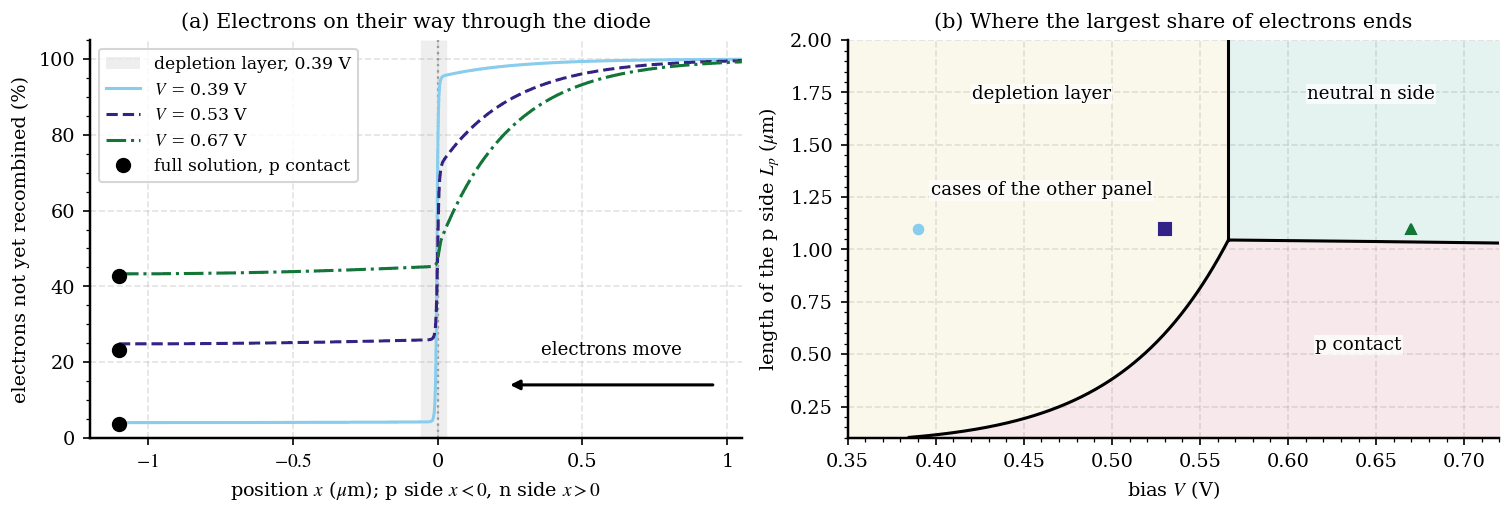

Fresh curves for the silicon-like diode, p side 1.1 µm long. I'm following one electron in from the n contact, off the right edge of (a), and asking where it dies.

At 0.67 V (green) it is in trouble long before the junction. By the shoulder just right of the dotted line, only about 54 % of its companions are left. They were majority carriers all the way, but holes injected from the p side were waiting for them. The depletion layer takes another 9 % or so, the neutral p side hardly any, and about 43 % reach the p contact.

What catches my eye is 46 lost on the n side against 43 delivered to the contact. I do the same with the dark blue dashed curve: the gap between its shoulder and 100 %, then the height of its left end. Again nearly a matched pair, though both numbers are quite different from the green ones. Light blue does it too, with both members tiny.

So bias changes the electron's chances of dying in the depletion layer, but hardly touches the odds between its other two main fates.

**Explanation to test.** Death on the n side needs a hole injected across the junction; arrival at the p contact needs an electron injected the other way. Both currents grow as $e^{V/V_t}$ ($V$ bias, $V_t$ thermal voltage), so their ratio should stay put. Recombination in the depletion layer grows only roughly as $e^{V/2V_t}$, so its share shrinks and the other two expand together.

That gives a constant ratio, but why close to one? Quick sum. The neutral p side, of width $w$, is much shorter than the electron diffusion length (3.6 µm), so take a straight-line electron profile there. On the n side the holes decay over their diffusion length $L_h = 0.249$ µm. With diffusion constants $D_n, D_p$ (in the ratio of the mobilities, 510 to 240) and dopings $N_A, N_D$:

$$\frac{\text{reach p contact}}{\text{die on n side}} \approx \frac{D_n}{D_p}\,\frac{N_D}{N_A}\,\frac{L_h}{w} = \frac{510}{240}\cdot\frac{2.1}{1.1}\cdot\frac{0.249\ \mu\text{m}}{w} = \frac{1.01\ \mu\text{m}}{w}$$

No bias in it, except through the slight change of $w$ as the depletion layer thins. At 0.67 V that layer takes 0.04 µm of the p side, so $w = 1.06$ µm and the ratio is 0.95. From the green curve: 43/46 = 0.93. Good enough for a straight-line profile.

The near-equality is therefore an accident of the length I chose; its persistence with bias is the physics. Parity should come at a p side of 1.01 + 0.04 = 1.05 µm. In (b), that is the border running under the green triangle. It is almost level, as it must be if bias cancels, and its faint downward tilt is the thinning depletion layer. Continued to the left, it would pass just below the other two markers as well, but there the depletion layer outbids both fates and the border isn't drawn.

Check on the method: the curves and the map use the depletion approximation. The black dots, from the full drift-diffusion solution, sit less than two percentage points below the curve ends. They test only the arrivals, not the n-side losses. The triangle is close enough to the border that I wouldn't stake much on which fate wins there.

**Now shorten the p side** to 0.5 µm at 0.67 V. Then $w = 0.46$ µm and the ratio becomes 2.2. Does that rescue electrons from the n side? No: at fixed bias the hole injection doesn't know how long the p side is. Per 100 electrons entering now, 46 would still die there and about 9 in the depletion layer, but some 101 would reach the contact. With one more lost in the neutral p side, that makes 157 entering instead of 100.

My electron's risk on the n side drops from 46 % to 29 %, with exactly as many deaths per second as before. The shorter p side saves nobody; it draws more electrons through.

The calculation behind this took 0.14 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
